Appendix: Lagrangian coordinates and the response of an expanding Gaussian packet

1. Trajectories, deformation tensor and density

Let a density n(x,t) and a velocity field v(x,t) obey the continuity equation ∂ₜn + ∂ᵢ(nvᵢ) = 0, with n(x,0) = n₀(x). Here ∂ᵢ = ∂/∂xᵢ, repeated indices i, j, k, l are summed, and Dₜ = ∂ₜ + vₖ∂ₖ is the derivative along the flow. Take v twice continuously differentiable, with a bounded gradient over the time interval considered. The trajectories

dx/dt = v(x,t),  x(ξ,0) = ξ   (1)

then fill space without crossing, so the map from ξ to x has an inverse ξ(x,t). This Lagrangian coordinate labels each fluid element by its starting point.

A label is constant along its trajectory: Dₜξₖ = 0. Differentiating with respect to xᵢ gives Dₜ(∂ᵢξₖ) = −(∂ᵢvₗ)(∂ₗξₖ). Define the deformation tensor

ḡᵢⱼ = (∂ᵢξₖ)(∂ⱼξₖ),  ḡᵢⱼ(x,0) = δᵢⱼ.   (2)

Two neighbouring elements now separated by dx had the squared separation ḡᵢⱼdxᵢdxⱼ at the start, so an eigenvalue 1/b² of ḡ means a stretch by the factor b. The product rule gives

Dₜḡᵢⱼ = −ḡᵢₖ∂ⱼvₖ − ḡⱼₖ∂ᵢvₖ.   (3)

By Jacobi's formula, Dₜ ln det ḡ is the trace of ḡ⁻¹Dₜḡ, which by Eq. (3) equals −2∂ₖvₖ. Hence Dₜ√(det ḡ) = −√(det ḡ) ∂ₖvₖ. The continuity equation has the same form, Dₜn = −n∂ₖvₖ. The quotient n/√(det ḡ) is therefore constant along each trajectory, and its initial value gives

n(x,t) = n₀(ξ(x,t)) √(det ḡ).   (4)

The first factor, the label factor, is the initial density of the element that has arrived at x. The second, the deformation factor, is the dilution of that element.

In one dimension √(det ḡ) = ∂ξ/∂x, and ξ is an increasing map of the line onto itself. For an integrable density, integration of Eq. (4) from −∞ gives

N(x,t) = N₀(ξ),   (5)

where N(x,t) is the integral of n to the left of x and N₀(ξ) is that of n₀ to the left of ξ. If n₀ is positive, N₀ increases strictly and Eq. (5) determines ξ from the densities alone.

2. The self-similar packet

Consider one electron in a model two-dimensional semiconductor channel, with an isotropic parabolic band of mass m and no scattering. For t > 0 it moves in the potential U = ½mω²|x|² − f·x, where f is a constant force. Writing ψ = √n exp(iS/ħ) and v = ∇S/m turns the Schrödinger equation, where n > 0, into the continuity equation and

m Dₜv = −∇(U + Q),  Q = −(ħ²/2m)(∇²√n)/√n.   (6)

The initial density is

n₀(ξ) = exp(−|ξ|²/2σ₀²)/(2πσ₀²).

The initial velocity is linear in position and vanishes at the origin. Since it derives from a phase, its gradient is a symmetric matrix. Call the eigenvalues βₐ and work along the principal axes, with no sum over the index a.

Try a product of normalized Gaussians with centres Xₐ(t) and standard deviations σₐ = σ₀bₐ(t), each carried by its own one-dimensional flow. Both sides of Eq. (5) are then error functions, and equating their arguments gives

ξₐ = (xₐ − Xₐ)/bₐ.   (7)

Thus ḡ is diagonal with entries 1/bₐ², and √(det ḡ) = 1/(b₁b₂). Each axis contributes ħ²/(4mσₐ²) − ħ²(xₐ − Xₐ)²/(8mσₐ⁴) to Q, so the force is linear in ξₐ. The acceleration of the trajectory xₐ = Xₐ + bₐξₐ is linear in ξₐ too, and Eq. (6) is satisfied if

d²Xₐ/dt² + ω²Xₐ = fₐ/m,
d²bₐ/dt² + ω²bₐ = ω₀²/bₐ³,  ω₀ = ħ/(2mσ₀²).   (8)

The centre starts at rest at the origin, while bₐ starts at 1 with slope βₐ. The solution for the stretch is

bₐ² = [cos ωt + (βₐ/ω) sin ωt]² + (ω₀/ω)² sin² ωt,   (9)

and for ω → 0 it becomes

bₐ² = (1 + βₐt)² + τ²,  τ = ω₀t.   (10)

Neither expression vanishes at any time. The velocity gradient (dbₐ/dt)/bₐ is therefore bounded on finite intervals, as Section 1 requires.

3. The question

In the reference case ω, f and βₐ are zero: the electron is released at t = 0 from the ground state of a harmonic well of frequency ω₀. Take an assumed mass m = 0.2 mₑ and an assumed initial width σ₀ = 5 nm, and observe at t = 200 fs. Then ω₀ = 11.6 ps⁻¹ and τ = 2.32. Both axes are stretched by b = 2.52, the width is σ = 12.6 nm, and the density at the origin is 1.00 × 10¹¹ cm⁻².

Let R be the density at the observation point after a change, divided by the reference density at the same point and time. The point is the origin unless stated otherwise. Is R above or below 1, and by how much, for each of these changes?

(a) The mass is doubled at fixed σ₀.

(b) The initial width is halved at fixed mass.

(c) The well is weakened to ω = ω₀/4 instead of being removed.

(d) A uniform field E = 5 kV/cm along −x₁ acts from t = 0, so that the electron feels the force eE along +x₁.

(e) The packet starts with the converging flow v = −κx, where κ = 2.5 ps⁻¹.

(f) The packet starts with the pure shear v₁ = κx₂, v₂ = κx₁, with the same κ.

(g) The mass is doubled as in (a), but the density is observed at the distance r = 20 nm from the origin.

4. Predictions by reasoning

In the reference case Eq. (10) splits the variance into two parts:

σ² = σ₀² + u²t²,  u = ħ/(2mσ₀).

The first is the initial variance, and the second is a ballistic part set by the velocity spread u. The ballistic share is w = τ²/(1 + τ²) = 0.843, which exceeds one half. For a centred isotropic packet Eq. (4) gives n(0,t) = 1/(2πσ²), so a change can be judged by the part of the variance on which it acts.

(a) A heavier electron has a smaller velocity spread. The central element keeps its label and is stretched less, so R > 1. The ballistic part scales as 1/m², which gives ∂ ln n/∂ ln m = 2w and the estimate R ≈ 2^(2w) = 3.217. This is an overestimate, because w falls as the mass grows.

(b) A narrower packet starts denser but expands faster. The initial part scales as σ₀² and the ballistic part as 1/σ₀², so ∂ ln n/∂ ln σ₀ = 4w − 2. With w > 1/2 the faster expansion wins and R < 1. The estimate is R ≈ 2^(2 − 4w) = 0.387. Since w rises as the packet narrows, the result lies below this estimate, but above the value 1/4 that belongs to w = 1.

(c) A restoring force opposes the stretch. By Eq. (9) it multiplies the initial part by cos² ωt and the ballistic part by (sin ωt/ωt)². Neither part grows and the second shrinks, so R > 1. To lowest order the fractional losses are (ωt)² and (ωt)²/3. Weighting them with 1 − w and w gives R ≈ 1 + (ωt)²(1 − 2w/3) = 1.147.

(d) A uniform force adds the same velocity to every element. Equation (3) contains v through its gradient and through transport of ḡ, which is uniform here, so the deformation is unchanged. The element arriving at the origin now comes from the flank of n₀, so R < 1. The centre moves by X = eEt²/(2m) = 8.79 nm, and the curvature of the Gaussian peak gives R ≈ 1 − X²/(2σ²) = 0.757.

(e) Put s = κt = 0.500. By Eq. (10) the converging flow multiplies the initial part by (1 − s)² and leaves the ballistic part alone. For this s the density rises. To first order R ≈ 1 + 2s(1 − w) = 1.157. No choice of κ can do more than remove the initial part, so R cannot exceed 1/w = 1.187.

(f) The shear has no divergence, so det ḡ has zero initial rate of change. Reversing κ merely exchanges the stretched and compressed diagonals, so R is even in s. The two values of b² change by the fractions (±2s + s²)(1 − w). Expanding ln R = −ln(b₊b₋/b²) to second order gives a loss s²(1 − w) from the mean growth of the variances and a gain 2s²(1 − w)² from their inequality. Together they give R ≈ 1 − s²(1 − w)(2w − 1) = 0.973, a decrease because w > 1/2.

(g) Away from the centre the two factors of Eq. (4) compete. Less stretch means less dilution, but it also means that the element arriving at r started farther out, where n₀ is lower. For a centred isotropic packet

∂ ln n/∂ ln σ = r²/σ² − 2.

The observation point lies beyond √2 σ = 17.8 nm, so this slope is positive for the reference width and for all smaller ones. Narrowing the packet therefore gives R < 1. The doubled mass gives the width σ′ = σ₀√(1 + τ²/4) = 7.65 nm. Taking the slope at the geometric mean of the two widths gives R ≈ (σ′/σ)^p with p = r²/(σσ′) − 2, that is R ≈ 0.342.

5. Calculation

Equations (4) and (7) combine into

n(x,t) = exp[−(ξ₁² + ξ₂²)/2σ₀²]/(2πσ₀²b₁b₂),   (11)

with the stretches taken from Eq. (9) or (10).

(a) Doubling m halves τ, and the label at the origin stays zero:

R = (1 + τ²)/(1 + τ²/4).

This rises from 1 at short times towards 4 at long times.

(b) Halving σ₀ multiplies both n₀(0) and τ by 4:

R = 4(1 + τ²)/(1 + 16τ²).

The effect changes sign at τ = 1/2, or t = 43.2 fs. Before that time the narrower packet is the denser one at the origin, and afterwards it is the more dilute.

(c) With ωt = τ/4 = 0.579, Eq. (9) gives

R = (1 + τ²)/[cos²(τ/4) + 16 sin²(τ/4)].

(d) The stretch is that of the reference case, and the label at the origin is ξ₁ = −X/b, a distance of 3.49 nm from the initial centre. Hence

R = exp(−X²/2σ²).

The density at the moving centre keeps its reference value.

(e) With β₁ = β₂ = −κ,

R = (1 + τ²)/[(1 − s)² + τ²].

The density is raised for 0 < s < 2, with the maximum 1/w at s = 1, and lowered for s > 2.

(f) The principal axes are the diagonals, with β = ±κ and b±² = (1 ± s)² + τ². Multiplying out b₊²b₋² gives

R = (1 + τ²)/√[(1 + τ²)² + 2s²(τ² − 1) + s⁴].

The density is lowered when τ² > 1 − s²/2. In the original axes the tensor acquires the off-diagonal element

ḡ₁₂ = ½(1/b₊² − 1/b₋²) = −0.0234.

Its initial rate of change is −2κ, as Eq. (3) requires for ḡᵢⱼ = δᵢⱼ and this shear.

(g) By Eq. (7) the label arriving at r moves outward from 7.93 nm to 13.1 nm. Then

R = (σ²/σ′²) exp[−(r²/2)(1/σ′² − 1/σ²)].

Setting R = 1 gives the radius r₀ at which the response to the mass changes sign:

r₀² = 4σ²σ′² ln(σ/σ′)/(σ² − σ′²),  r₀ = 13.6 nm.

The table lists the two factors of Eq. (4), each divided by its reference value. Their product is R.

Change | Label factor | Deformation factor | R calculated | R estimated
(a) mass doubled | 1 | 2.718 | 2.718 | 3.217
(b) width halved | 4 | 0.0733 | 0.293 | 0.387
(c) residual well | 1 | 1.159 | 1.159 | 1.147
(d) uniform field | 0.784 | 1 | 0.784 | 0.757
(e) converging flow | 1 | 1.134 | 1.134 | 1.157
(f) shear | 1 | 0.973 | 0.973 | 0.973
(g) mass doubled, at r | 0.115 | 2.718 | 0.313 | 0.342

For these parameter values each estimate lies on the same side of 1 as the calculated R. Changes (a), (c), (e) and (f) act at the origin through the deformation, and change (d) acts through the label. In (b) and (g) the factors oppose each other: the deformation decides the sign in (b), and the label decides it in (g).

The response to the doubled mass turns from a gain into a loss with the distance r from the origin, because the deformation factor stays at 2.718 while the label factor falls from 1 towards zero. Both factors and their product R are plotted for σ₀ = 5 nm and t = 200 fs, with the mass doubled from 0.2 mₑ. The product starts from the value of case (a) at the origin, crosses 1 at r₀ = 13.6 nm, and reaches the value 0.313 of case (g) at r = 20 nm.

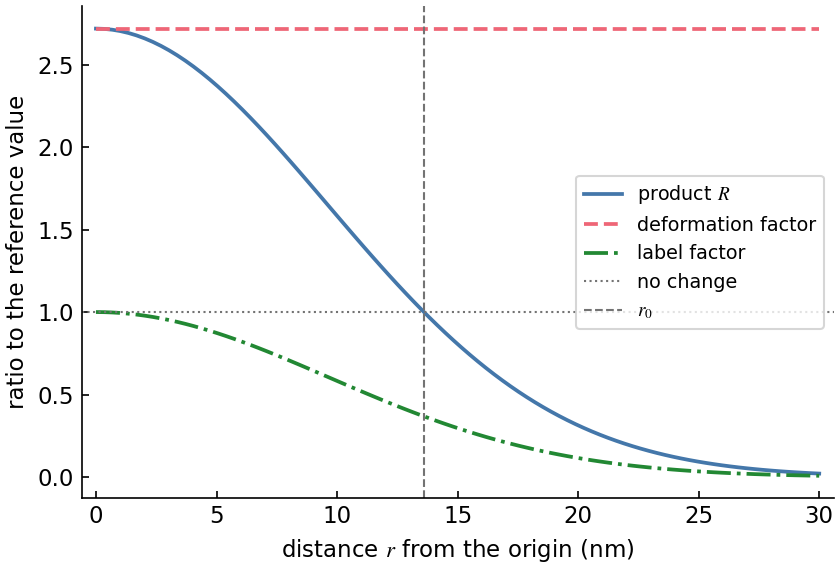

